Water in sealed microcapillaries: which way do the two angular signals move?

The question. I have water in short glass capillaries, sealed at both ends and pointing in all directions with equal probability. The bore radius is a = 2 µm, the length L = 12 µm, and each gradient pulse has wave number k = 0.05 rad/µm. I read two numbers from a double diffusion encoding experiment:

C = E(ψ = π) − E(ψ = 0) at zero mixing time,
D = E(ψ = 0) − E(ψ = π/2) at long mixing time.

If I change one thing at a time, do C and D rise or fall, and by how much?

Premises and conventions

The capillaries are identical and fixed, and the water fills them uniformly. The walls neither relax the spins nor let water through. The pulses are so narrow that the water stands still during each one. The diffusion time Δ within each pulse pair is so long that the two positions in a pair are independent. E is the signal divided by its value at k = 0.

I write the effective wave vectors, with refocusing already included, as −p, +p for the first pair and +q, −q for the second. Here |p| = |q| = k = γgδ, for gradient g and pulse duration δ, and ψ is the angle between p and q. At ψ = 0 the two inner pulses therefore add. The spin phase is

φ = −p·r₀ + p·r₁ + q·r₂ − q·r₃,

with positions measured from the capillary centre.

The position variance is l = L²/12 along the capillary axis and s = a²/4 along each transverse direction. The mean-square distance from the centre is

Rg² = l + 2s = L²/12 + a²/2.

Zero mixing time

Now r₂ = r₁, so the inner pulses act as one pulse p + q. The three remaining positions are independent. Averaged over capillary orientations, the position variance along any fixed direction is Rg²/3, hence

⟨φ²⟩ = (Rg²/3)(k² + |p + q|² + k²) = (2k²Rg²/3)(2 + cos ψ).

Odd moments vanish because the capillary has inversion symmetry. Expanding ⟨exp(iφ)⟩ gives

E = 1 − (k²Rg²/3)(2 + cos ψ) + O(k⁴),
C = 2k²Rg²/3 + O(k⁴).

Long mixing time

Now all four positions are independent, and ⟨φ²⟩ = 4k²Rg²/3 has no angle in it. To find the angle I go one order further. For a capillary with axis n, let u and v be the cosines between n and the directions of p and q. Each pulse pair contributes a factor

1 − k²[s + (l − s)u²] + O(k⁴),

with v in place of u for the second pair. A k⁴ term that belongs to one pair alone loses its direction in the orientation average. The product of the two k² terms keeps the angle, through

⟨u²v²⟩ = (1 + 2cos²ψ)/15.

The angular part of E is therefore (2/15)k⁴(l − s)²cos²ψ, and

D = (2/15)k⁴(l − s)² + O(k⁶).

So C responds to the sum l + 2s, and D to the difference l − s. That is the whole basis for the predictions below.

Starting values: Rg² = 14 µm², C = 0.0233, D = 1.01 × 10⁻⁴, to leading order.

Change 1: halve the length

Reasoning: l falls to a quarter and s stays. C must fall, but by less than a factor of four, because the bore's share of Rg² survives. D must fall too: l is still above s, but closer to it.

Calculation: Rg² becomes 5 µm². C is multiplied by 0.357 and D by 0.0331. The shape signal suffers far more than the size signal.

Change 2: double the bore radius, with the original length

Reasoning: s grows fourfold and l stays. The water is spread more widely, so C rises. The capillary is also less elongated, so D falls. The two readings move in opposite directions.

Calculation: Rg² becomes 20 µm². C is multiplied by 1.43 and D by 0.529.

Change 3: go from zero to long mixing time, with the original capillary

Reasoning: at zero mixing time both inner pulses see the same position. At ψ = 0 their phases reinforce each other, and at ψ = π they cancel. Long mixing removes this correlation. The signal must rise at ψ = 0 and fall at ψ = π. At ψ = π/2 the correlation contributes nothing to ⟨φ²⟩, so there is no change at order k².

Calculation: subtracting the two expansions gives

E(long) − E(zero) = (k²Rg²/3)cos ψ + O(k⁴).

That is +0.0117 at ψ = 0 and −0.0117 at ψ = π. The contrast between these two angles disappears altogether, since reversing q leaves the long-mixing signal of a capillary with inversion symmetry unchanged. What remains is the cos²ψ modulation of height D.

Change 4: keep widening the bore

Reasoning: C continues to rise with a. D cannot fall forever, since it contains a square. It reaches zero at order k⁴ when s = l, and rises again once s exceeds l.

Calculation: a²/4 = L²/12 gives a = L/√3 = 6.93 µm. There C is 2.57 times its starting value, while the k⁴ part of D is zero. A vanishing k⁴ difference thus tells me that the position variances are equal, not that the pore is a sphere: this one is still a cylinder.

How do C and D change as the bore widens while the length stays the same? The plot shows both to leading order, each divided by its starting value at a = 2 µm, with L = 12 µm and k = 0.05 rad/µm held fixed. C rises throughout, while D falls to zero at a = L/√3 and then rises again.

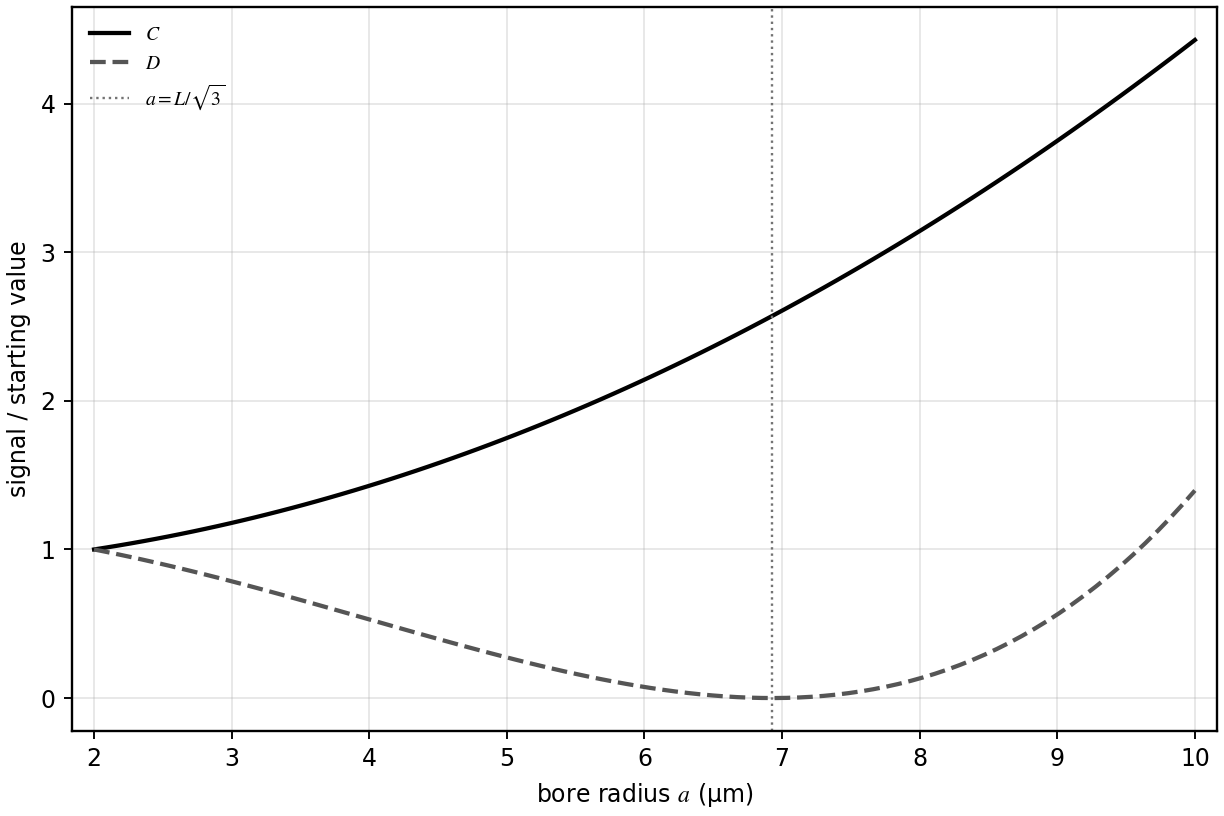

Change 5: halve k, with the original capillary

Reasoning: both signals fall, and D falls faster because it starts at a higher power of k.

Calculation: to leading order C drops to 1/4 and D to 1/16. The ratio D/C drops to 1/4.

Check against the full signal

I want to know whether the dropped powers of k spoil these sizes. For a wave vector of magnitude κ at cosine u to the axis, the capillary's form factor is

S(κ,u) = [sin(κLu/2)/(κLu/2)] · [2J₁(κa√(1−u²))/(κa√(1−u²))].

The orientation averages, without expansion in k, are

C = ∫₀¹ S(k,u)²[1 − S(2k,u)] du,
D = ∫₀¹ S(k,u)⁴ du − (2/π)∫₀¹du ∫₀^(π/2)dβ S(k,u)²S(k,v)²,

with v = √(1−u²)cos β, where β is the azimuth of n about p. Numerical integration, with the β average taken by the midpoint rule at three angles, gives:

Original capillary
C: leading 0.0233, full 0.0227
D: leading 1.01 × 10⁻⁴, full 9.85 × 10⁻⁵

Half the length
C: leading 0.00833, full 0.00827
D: leading 3.33 × 10⁻⁶, full 3.31 × 10⁻⁶

Twice the bore radius
C: leading 0.0333, full 0.0323
D: leading 5.33 × 10⁻⁵, full 5.17 × 10⁻⁵

For Change 3 the full shifts are +0.0113 at ψ = 0 and −0.0114 at ψ = π.

The largest deviation of a leading value here from its integral is 3.3%, and every predicted sign holds. My answer: shortening these capillaries lowers both signals; doubling their bore raises C and lowers D; and long mixing trades the cos ψ modulation, which measures size, for a weaker cos²ψ modulation, which measures elongation.